\section{The Ceperley--Dewing penalty method}

\subsection{Premises and the balance condition}

Let $R$ denote a configuration of classical nuclei and $E(R)$ its Born--Oppenheimer energy. A random walk is to sample the canonical distribution $P_{\rm eq}(R)\propto e^{-\beta E(R)}$, taken to be normalisable, at the inverse temperature $\beta=1/k_{\rm B}T$. Each step proposes a move from $R$ to $R'$ and then accepts or rejects it; after a rejection the walk stays at $R$. The reduced energy change of the move,
\begin{equation}
\Delta=\beta\,[E(R')-E(R)],
\end{equation}
is known through a statistical estimate $\delta$, such as a quantum Monte Carlo average. We adopt three premises.
\begin{enumerate}
\item[(i)] The proposal density is symmetric, $Q(R'|R)=Q(R|R')$.
\item[(ii)] The estimate is $\delta=\Delta+\eta$. The noise $\eta$ is drawn afresh for each proposal, independently of earlier draws, from the Gaussian density
\begin{equation}
p(\eta)=\frac{1}{s\sqrt{2\pi}}\,e^{-\eta^2/2s^2},\qquad s>0 .
\end{equation}
\item[(iii)] The variance $s^2$ may depend on the pair $R,R'$, but it is the same for a move and its reverse.
\end{enumerate}
Angle brackets denote the average over the noise for a fixed pair of configurations, and $\Phi(z)=\frac12\,\mathrm{erfc}(-z/\sqrt2)$ is the standard normal distribution function.

Let $a$ be the probability of accepting the move once the noisy data are given, and let $A(\Delta)=\langle a\rangle$. Since the noise is renewed at each step, the configurations form a Markov chain with transition density $Q(R'|R)A(\Delta)$ for $R'\ne R$. The reverse move has the energy change $-\Delta$ and, by (iii), the same variance, so its mean acceptance is $A(-\Delta)$. Detailed balance for this chain reads
\begin{equation}
P_{\rm eq}(R)\,Q(R'|R)\,A(\Delta)=P_{\rm eq}(R')\,Q(R|R')\,A(-\Delta).
\label{eq:flux}
\end{equation}
By (i) and $P_{\rm eq}(R')/P_{\rm eq}(R)=e^{-\Delta}$ it reduces to
\begin{equation}
A(\Delta)=e^{-\Delta}A(-\Delta),
\label{eq:db}
\end{equation}
which we call detailed balance on average. Integration of Eq.~\eqref{eq:flux} over $R'$ shows that the probability leaving $R$ in one step equals the probability arriving there, so $P_{\rm eq}$ is stationary. If the chain is also irreducible, the ergodic theorem for Markov chains makes averages along the walk converge to canonical averages.

We seek to satisfy Eq.~\eqref{eq:db} with a rule of the form
\begin{equation}
a=\min\bigl(1,e^{-\delta-u}\bigr).
\label{eq:rule}
\end{equation}
The penalty $u$ is real and finite. It is either a constant or a random variable that is independent of $\eta$ and whose distribution does not depend on $\Delta$.

\subsection{A necessary condition on the penalty}

Completing the square in the exponent of $p$ gives
\begin{equation}
e^{-\eta}\,p(\eta)=e^{s^2/2}\,p(\eta+s^2),
\label{eq:square}
\end{equation}
and integration over $\eta$ gives $\langle e^{-\eta}\rangle=e^{s^2/2}$. Thus $e^{-\delta}$ overestimates $e^{-\Delta}$ on average, although $\delta$ is an unbiased estimate of $\Delta$.

Multiply Eq.~\eqref{eq:db} by $e^{\Delta}$. With the rule \eqref{eq:rule} its two sides become
\begin{equation}
e^{\Delta}A(\Delta)=\bigl\langle\min(e^{\Delta},e^{-\eta-u})\bigr\rangle,
\qquad
A(-\Delta)=\bigl\langle\min(1,e^{\Delta-\eta-u})\bigr\rangle .
\end{equation}
Both integrands are nondecreasing in $\Delta$, so the monotone convergence theorem allows the limit $\Delta\to\infty$ to be taken inside the averages. The second average tends to 1. The first tends to $\langle e^{-\eta-u}\rangle$, which equals $e^{s^2/2}\langle e^{-u}\rangle$ because $u$ and $\eta$ are independent. If Eq.~\eqref{eq:db} is to hold for all $\Delta$, it is therefore necessary that
\begin{equation}
\langle e^{-u}\rangle=e^{-s^2/2}.
\label{eq:nec}
\end{equation}
The unmodified Metropolis rule, $u=0$, violates this condition: the ratio of its uphill to its downhill acceptance exceeds $e^{-\Delta}$ by a factor that tends to $e^{s^2/2}$ for large $\Delta$.

\subsection{Known variance}

For a constant penalty, Eq.~\eqref{eq:nec} leaves the single candidate $u=s^2/2$. To show that it suffices, we compute the mean acceptance $A_u$ for an arbitrary constant $u$. The minimum in Eq.~\eqref{eq:rule} equals 1 for $\eta<-\Delta-u$ and equals the exponential otherwise, so
\begin{equation}
A_u(\Delta)=\int_{-\infty}^{-\Delta-u}p(\eta)\,d\eta
+e^{-\Delta-u}\int_{-\Delta-u}^{\infty}e^{-\eta}p(\eta)\,d\eta .
\end{equation}
By Eq.~\eqref{eq:square} the second integrand is $e^{s^2/2}$ times a Gaussian density centred at $-s^2$. Hence
\begin{equation}
A_u(\Delta)=\Phi\Bigl(-\frac{\Delta+u}{s}\Bigr)
+e^{-\Delta-u+s^2/2}\,\Phi\Bigl(\frac{\Delta+u-s^2}{s}\Bigr).
\label{eq:Au}
\end{equation}
Write $A_*$ for this function at $u=s^2/2$. Extracting a factor $e^{-\Delta/2}$ gives
\begin{equation}
\begin{aligned}
A_*(\Delta)&=e^{-\Delta/2}\,h(\Delta),\\
h(\Delta)&=e^{\Delta/2}\,\Phi\Bigl(-\frac{\Delta}{s}-\frac{s}{2}\Bigr)
+e^{-\Delta/2}\,\Phi\Bigl(\frac{\Delta}{s}-\frac{s}{2}\Bigr).
\end{aligned}
\label{eq:h}
\end{equation}
Reversing the sign of $\Delta$ exchanges the two terms of $h$, so $h$ is even. It follows that $e^{-\Delta}A_*(-\Delta)=e^{-\Delta/2}h(\Delta)=A_*(\Delta)$, which is Eq.~\eqref{eq:db}. Under premises (i)--(iii), the rule
\begin{equation}
a=\min\bigl(1,e^{-\delta-s^2/2}\bigr)
\label{eq:known}
\end{equation}
therefore satisfies detailed balance on average for every $\Delta$ and every $s>0$.

The noise then leaves the stationary distribution unchanged but lowers the acceptance. The function $\min(1,t)$ is concave in $t$, and $\langle e^{-\delta-s^2/2}\rangle=e^{-\Delta}$, so Jensen's inequality gives
\begin{equation}
A_*(\Delta)\le\min\bigl(1,e^{-\Delta}\bigr).
\label{eq:jensen}
\end{equation}
The right side is the Metropolis acceptance without noise. For a move between configurations of equal energy, Eq.~\eqref{eq:h} gives $A_*(0)=\mathrm{erfc}(s/2\sqrt2)$, which falls from 1 towards 0 as $s$ grows.

\subsection{Variance estimated from blocks}

When $s^2$ is unknown, the penalty has to be built from the data. We add a fourth premise.
\begin{enumerate}
\item[(iv)] Each proposal comes with $n\ge2$ fresh block values $y_1,\dots,y_n$, which are independent Gaussian variables of mean $\Delta$ and variance $ns^2$. The number $n$ is the same for all moves.
\end{enumerate}
The estimates of $\Delta$ and of the variance of the mean are
\begin{equation}
\delta=\frac1n\sum_{i=1}^n y_i,
\qquad
\chi^2=\frac{1}{n(n-1)}\sum_{i=1}^n(y_i-\delta)^2 .
\end{equation}
The mean $\delta$ obeys premise (ii). By Cochran's theorem for independent Gaussian samples, $\chi^2$ is independent of $\delta$, and $(n-1)\chi^2/s^2$ has the chi-squared distribution with $n-1$ degrees of freedom. Any real function of $\chi^2$ is thus a penalty of the kind admitted in Eq.~\eqref{eq:rule}. With the abbreviations
\begin{equation}
x=\frac{\chi^2}{2},\qquad v=\frac{s^2}{2},\qquad \mu=\frac{n-1}{2},
\end{equation}
the variable $x$ has the gamma density
\begin{equation}
\rho(x)=\frac{(\mu/v)^{\mu}}{\Gamma(\mu)}\,x^{\mu-1}e^{-\mu x/v},\qquad x>0 .
\label{eq:rho}
\end{equation}
Euler's integral for the gamma function gives
\begin{equation}
\langle x^k\rangle=\frac{(\mu)_k}{\mu^k}\,v^k,
\qquad
\langle e^{tx}\rangle=\Bigl(1-\frac{tv}{\mu}\Bigr)^{-\mu}\quad(t<\mu/v),
\label{eq:mom}
\end{equation}
where $(\mu)_k=\mu(\mu+1)\cdots(\mu+k-1)$ and $(\mu)_0=1$. In particular $\langle\chi^2\rangle=s^2$. Nevertheless, replacing $s^2$ by $\chi^2$ in Eq.~\eqref{eq:known} violates Eq.~\eqref{eq:nec}: since $\ln(1+v/\mu)<v/\mu$, we have $\langle e^{-x}\rangle=(1+v/\mu)^{-\mu}>e^{-v}$.

Condition \eqref{eq:nec} calls for a function $f(x)$, to play the part of $e^{-u}$, that does not contain $v$ and satisfies $\langle f(x)\rangle=e^{-v}$ for all $v>0$. Insert $f=\sum_k c_kx^k$, average term by term with Eq.~\eqref{eq:mom}, and compare with $e^{-v}=\sum_k(-v)^k/k!$. Equal powers of $v$ give
\begin{equation}
c_k=\frac{(-\mu)^k}{k!\,(\mu)_k}.
\label{eq:ck}
\end{equation}
The termwise average is legitimate because $\sum_k|c_k|\langle x^k\rangle=e^{v}$ is finite. Comparison with the power series of the Bessel function $J_{\mu-1}$ identifies the sum as
\begin{equation}
f(x)=\Gamma(\mu)\Bigl(\frac z2\Bigr)^{1-\mu}J_{\mu-1}(z),
\qquad z=2\sqrt{\mu x}=\chi\sqrt{n-1}.
\label{eq:bessel}
\end{equation}

\subsection{Expansion of the penalty}

Since $f(0)=1$, the penalty $u_{\rm B}=-\ln f$ is analytic near $x=0$ and vanishes there. Its coefficients follow from a differential equation. Equation~\eqref{eq:ck} implies $(k+1)(k+\mu)c_{k+1}=-\mu c_k$, which is the coefficient of $x^k$ in
\begin{equation}
xf''+\mu f'+\mu f=0 .
\end{equation}
Put $w=du_{\rm B}/dx$. Then $f'=-wf$ and $f''=(w^2-w')f$, and division by $f$ gives the Riccati equation
\begin{equation}
xw'+\mu w=\mu+xw^2 .
\end{equation}
For $w=\sum_k w_kx^k$ the constant term gives $w_0=1$, and the higher terms give
\begin{equation}
w_k=\frac{1}{\mu+k}\sum_{l=0}^{k-1}w_l\,w_{k-1-l},\qquad k\ge1 .
\end{equation}
By induction all $w_k$ are positive. The first three steps yield
\begin{equation}
w_1=\frac{1}{\mu+1},\quad
w_2=\frac{2}{(\mu+1)(\mu+2)},\quad
w_3=\frac{5\mu+6}{(\mu+1)^2(\mu+2)(\mu+3)}.
\end{equation}
Integration gives $u_{\rm B}=\sum_k w_kx^{k+1}/(k+1)$. Substituting $x=\chi^2/2$ and $\mu+k=(n+2k-1)/2$, we obtain the penalty for an estimated variance,
\begin{equation}
\begin{aligned}
u_{\rm B}={}&\frac{\chi^2}{2}+\frac{\chi^4}{4(n+1)}+\frac{\chi^6}{3(n+1)(n+3)}\\
&+\frac{(5n+7)\,\chi^8}{8(n+1)^2(n+3)(n+5)}+\cdots .
\end{aligned}
\label{eq:series}
\end{equation}
Each term after the first raises the penalty above $\chi^2/2$ and vanishes as $n\to\infty$ at fixed $\chi^2$.

The radius of convergence is set by the zero of the entire function $f$ that lies nearest to the origin. Since $\mu-1>-1$, the zeros of $J_{\mu-1}$ are real by Lommel's theorem. If $z_1$ is the first positive one, the series converges for $\chi^2<z_1^2/(n-1)$. The zero is simple, so $f$ is negative on an interval beyond it and has no real logarithm there.

No other choice of penalty removes this obstacle. By Eq.~\eqref{eq:rho}, the average $\langle e^{-u(x)}\rangle$ is, up to a known factor, the Laplace transform of $x^{\mu-1}e^{-u(x)}$ at the argument $\mu/v$. If it equalled $e^{-v}$ for all $v>0$, the uniqueness theorem for Laplace transforms would force $e^{-u}=f$ almost everywhere, which is impossible where $f<0$. At finite $n$, therefore, no finite real penalty $u(\chi^2)$ in the rule \eqref{eq:rule} satisfies Eq.~\eqref{eq:db} for all $\Delta$ and $s$.

\subsection{Residual violation of detailed balance}

We now determine how closely Eq.~\eqref{eq:db} is met by two truncations of Eq.~\eqref{eq:series},
\begin{equation}
u^{(1)}=\frac{\chi^2}{2},\qquad
u^{(3)}=\frac{\chi^2}{2}+\frac{\chi^4}{4(n+1)}+\frac{\chi^6}{3(n+1)(n+3)},
\label{eq:trunc}
\end{equation}
both of which are defined and nonnegative for every $\chi^2$. The limit considered is $n\to\infty$ at fixed $\Delta$ and $s$. The violation is measured by
\begin{equation}
D(\Delta)=e^{\Delta/2}A(\Delta)-e^{-\Delta/2}A(-\Delta),
\label{eq:D}
\end{equation}
whose vanishing is equivalent to Eq.~\eqref{eq:db}.

Let $\epsilon=u-v$ be the deviation of the penalty from its value for known variance. Equation~\eqref{eq:Au} depends on $\Delta$ and $u$ through their sum, so $A_u(\Delta)=A_*(\Delta+\epsilon)$. Because $\chi^2$ and $\delta$ are independent, the average over $\delta$ can be done first, which leaves
\begin{equation}
A(\Delta)=\int_0^\infty\rho(x)\,A_{u(x)}(\Delta)\,dx=\langle A_*(\Delta+\epsilon)\rangle .
\label{eq:Aavg}
\end{equation}
With Eq.~\eqref{eq:h} and the evenness of $h$,
\begin{equation}
D(\Delta)=\bigl\langle e^{-\epsilon/2}\,[h(\Delta+\epsilon)-h(\Delta-\epsilon)]\bigr\rangle .
\label{eq:Dh}
\end{equation}

The derivatives of $h$ follow from the identity $e^{\pm\Delta/2}p(\Delta\pm s^2/2)=e^{-s^2/8}p(\Delta)$. The terms that come from differentiating $\Phi$ cancel in the first derivative and add in the second:
\begin{equation}
\begin{aligned}
h'&=\tfrac12e^{\Delta/2}\,\Phi\Bigl(-\frac{\Delta}{s}-\frac s2\Bigr)
-\tfrac12e^{-\Delta/2}\,\Phi\Bigl(\frac{\Delta}{s}-\frac s2\Bigr),\\
h''&=\tfrac14h-e^{-s^2/8}p(\Delta),\\
h'''&=\tfrac14h'+\frac{\Delta}{s^2}\,e^{-s^2/8}p(\Delta).
\end{aligned}
\label{eq:hder}
\end{equation}
The square bracket in Eq.~\eqref{eq:Dh} has the Taylor expansion $2\epsilon h'+\epsilon^3h'''/3+O(\epsilon^5)$. Substituting $2\epsilon=4\sinh(\epsilon/2)-\epsilon^3/12+O(\epsilon^5)$ and multiplying by $e^{-\epsilon/2}$ turns the averaged quantity into
\begin{equation}
2h'\,(1-e^{-\epsilon})+\tfrac13\bigl(h'''-\tfrac14h'\bigr)\bigl(\epsilon^3-\tfrac12\epsilon^4\bigr)
+C_5\epsilon^5+r(\epsilon).
\label{eq:taylor}
\end{equation}
Here $|r|\le C_6\epsilon^6$ over the whole range $\epsilon\ge-v$, with $C_5$ and $C_6$ independent of $n$. Near $\epsilon=0$ this bound is Taylor's theorem. Away from zero it holds because $0<h\le1$ by Eq.~\eqref{eq:jensen} and $e^{-\epsilon}\le e^{v}$, so that $r$ grows no faster than $\epsilon^5$. A bound of the same form holds for the remainder of $1-e^{-\epsilon}$ after its fifth-order term.

It remains to find the moments of $\epsilon$. Let $\xi=x-v$. By Eq.~\eqref{eq:mom} the $k$th cumulant of $x$ is $(k-1)!\,v^k/\mu^{k-1}$, whence
\begin{equation}
\langle\xi^2\rangle=\frac{v^2}{\mu},\qquad
\langle\xi^3\rangle=\frac{2v^3}{\mu^2},\qquad
\langle\xi^4\rangle=\frac{3v^4}{\mu^2}+\frac{6v^4}{\mu^3}.
\end{equation}
In general $\langle\xi^k\rangle=O(\mu^{-\lceil k/2\rceil})$, because a central moment is a sum of products of at most $k/2$ cumulants whose orders add up to $k$.

For $u^{(1)}$ we have $\epsilon=\xi$, so $\langle1-e^{-\epsilon}\rangle=-v^2/2\mu+O(\mu^{-2})$. The other terms of Eq.~\eqref{eq:taylor} average to $O(\mu^{-2})$, and
\begin{equation}
D^{(1)}(\Delta)=-\frac{s^4\,h'(\Delta)}{2(n-1)}+O(n^{-2}).
\label{eq:D1}
\end{equation}

For $u^{(3)}$ we have $\epsilon=\xi+\zeta$, with
\begin{equation}
\zeta=\frac{x^2}{2(\mu+1)}+\frac{2x^3}{3(\mu+1)(\mu+2)} .
\end{equation}
This is a polynomial in $\xi$ with coefficients of order $1/\mu$ or smaller, so $\langle\xi^k\zeta^l\rangle=O(\mu^{-\lceil k/2\rceil-l})$. The fifth and sixth moments of $\epsilon$ are therefore $O(\mu^{-3})$. In the lower moments, $\langle\zeta\rangle$ follows from Eq.~\eqref{eq:mom}, and the other terms with $\zeta$ that contribute at order $\mu^{-2}$ are $\langle\xi\zeta\rangle\simeq v^3/\mu^2$, $\langle\zeta^2\rangle\simeq v^4/4\mu^2$ and $\langle\xi^2\zeta\rangle\simeq v^4/2\mu^2$. Up to terms of order $\mu^{-3}$,
\begin{equation}
\begin{aligned}
\langle\epsilon\rangle&=\frac{v^2}{2\mu}+\frac{2v^3}{3\mu^2},&
\langle\epsilon^2\rangle&=\frac{v^2}{\mu}+\frac{2v^3}{\mu^2}+\frac{v^4}{4\mu^2},\\
\langle\epsilon^3\rangle&=\frac{2v^3}{\mu^2}+\frac{3v^4}{2\mu^2},&
\langle\epsilon^4\rangle&=\frac{3v^4}{\mu^2}.
\end{aligned}
\end{equation}
In the combination $\langle\epsilon-\epsilon^2/2+\epsilon^3/6-\epsilon^4/24\rangle$ the terms in $v^2$, $v^3$ and $v^4$ cancel separately, so $\langle1-e^{-\epsilon}\rangle=O(\mu^{-3})$. The second term of Eq.~\eqref{eq:taylor} survives, with $\langle\epsilon^3-\epsilon^4/2\rangle\simeq2v^3/\mu^2=s^6/(n-1)^2$. Using Eq.~\eqref{eq:hder}, we find
\begin{equation}
D^{(3)}(\Delta)=\frac{s^4\,\Delta}{3(n-1)^2}\,e^{-s^2/8}\,p(\Delta)+O(n^{-3}).
\label{eq:D3}
\end{equation}
Under premises (i)--(iv), the added terms of the penalty thus reduce the violation of detailed balance from order $n^{-1}$ to order $n^{-2}$.

\subsection{Illustration: a double well with Gaussian noise}

Consider a model with one dimensionless coordinate $q$ and the energy
\begin{equation}
\beta E(q)=b\,(q^2-1)^2,
\end{equation}
with an assumed barrier $b=4$. Gaussian noise of assumed standard deviation $s=1.5$ is added to every reduced energy difference. Where the variance is estimated, we assume $n=16$ or $n=128$ blocks at this same $s$. The walk lives on the grid $q_j=j/4$, $j=-6,\dots,6$. It proposes each of the two neighbouring sites with probability $1/2$, and a proposal that leaves the grid is rejected.

The stationary probabilities $P_j$ of this chain can be found for any of the rules without simulation. Stationarity at an end site requires the net flux through its single link to vanish, and by induction the net flux vanishes on every link. Hence
\begin{equation}
\frac{P_{j+1}}{P_j}=\frac{A(\Delta_j)}{A(-\Delta_j)},
\qquad \Delta_j=\beta\,[E(q_{j+1})-E(q_j)].
\end{equation}
The top of the barrier is at $j=0$ and the right-hand minimum at $j=4$. The barrier inferred from the sampled distribution is
\begin{equation}
B=\ln\frac{P_4}{P_0}=\sum_{j=0}^{3}\ln\frac{A(\Delta_j)}{A(-\Delta_j)},
\label{eq:B}
\end{equation}
where the four energy steps are $-0.484$, $-1.266$, $-1.484$ and $-0.766$. Their sum is $-b$, so Eq.~\eqref{eq:db} implies $B=b$.

By Eq.~\eqref{eq:D}, each logarithm in Eq.~\eqref{eq:B} equals $-\Delta_j+\ln[1+D(\Delta_j)\,e^{\Delta_j/2}/A(-\Delta_j)]$. For both truncated penalties $e^{-\Delta/2}A(-\Delta)=h(\Delta)+O(n^{-1})$, so to leading order in $1/n$
\begin{equation}
B-b\simeq\sum_{j=0}^{3}\frac{D(\Delta_j)}{h(\Delta_j)},
\label{eq:lead}
\end{equation}
with $D$ from Eq.~\eqref{eq:D1} or Eq.~\eqref{eq:D3}. Table~\ref{tab:well} lists the results of Eq.~\eqref{eq:B}, evaluated with Eq.~\eqref{eq:Au} for the constant penalties and by quadrature of Eq.~\eqref{eq:Aavg} for those of Eq.~\eqref{eq:trunc}.

\begin{table}[ht]
\centering
\caption{Stationary occupation of the barrier top relative to a minimum, and error of the inferred barrier, in the model double well. The last column is the leading-order estimate.}
\label{tab:well}
\begin{tabular}{lcrrr}
\hline
Penalty & $n$ & $P_0/P_4$ & $B-b$ & Eq.~\eqref{eq:lead}\\
\hline
$0$ & -- & $0.09019$ & $-1.5941$ & --\\
$s^2/2$ & -- & $0.01832$ & $0$ & --\\
$u^{(1)}$ & 16 & $0.02059$ & $-0.1173$ & $-0.1243$\\
$u^{(3)}$ & 16 & $0.01870$ & $-0.0205$ & $-0.0111$\\
$u^{(1)}$ & 128 & $0.01858$ & $-0.0146$ & $-0.0147$\\
$u^{(3)}$ & 128 & $0.01832$ & $-0.000172$ & $-0.000154$\\
\hline
\end{tabular}
\end{table}

Without a penalty the walk sees a barrier of $2.41$ instead of $4$, and the occupation of the barrier top relative to a minimum is too large by a factor of $4.92$. The penalty $s^2/2$ restores the canonical distribution, while the mean acceptance of the uphill move from $q=1$ to $q=3/4$ falls from its noise-free value of $0.465$ to $0.292$. With an estimated variance the inferred barrier is too low in all four cases, and for each penalty the leading-order estimate has the smaller relative error at the larger $n$. Replacing $u^{(1)}$ by $u^{(3)}$ divides the error of the barrier by $5.7$ for $n=16$ and by $84.6$ for $n=128$.

The error $|B-b|$ of the inferred barrier is plotted against the number of blocks $n$ for $b=4$ and $s=1.5$, with the estimate \eqref{eq:lead} as lines and the quadrature results of Table~\ref{tab:well} as points. The lines fall as $(n-1)^{-1}$ for $u^{(1)}$ and as $(n-1)^{-2}$ for $u^{(3)}$, so the advantage of the longer penalty grows with $n$. Both points for $u^{(1)}$ lie close to their line, whereas for $u^{(3)}$ the error exceeds the estimate by a factor of $1.86$ at $n=16$ and of $1.12$ at $n=128$.

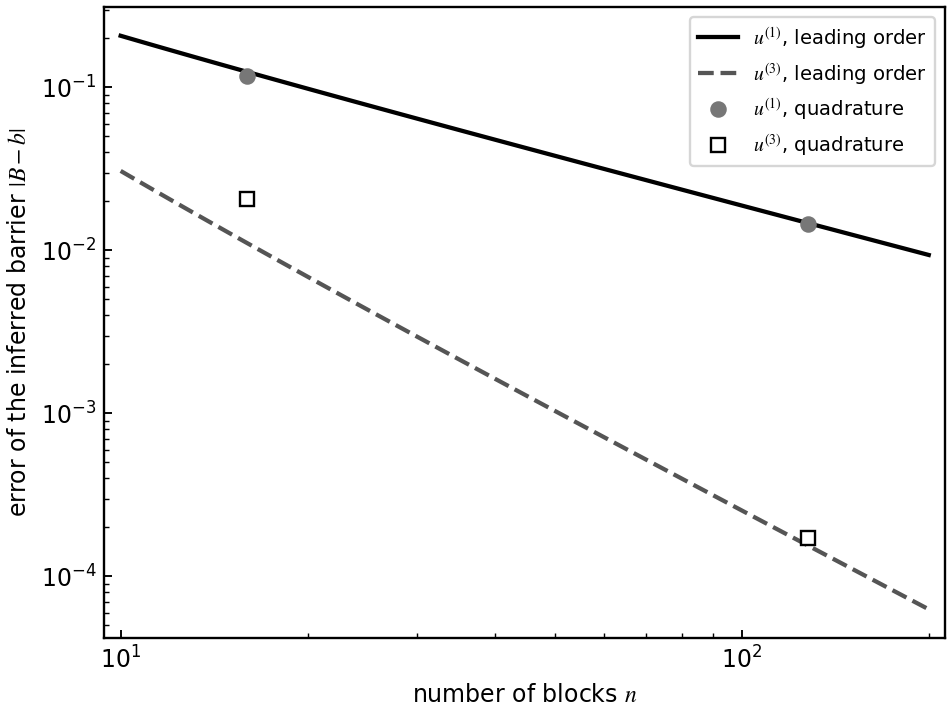

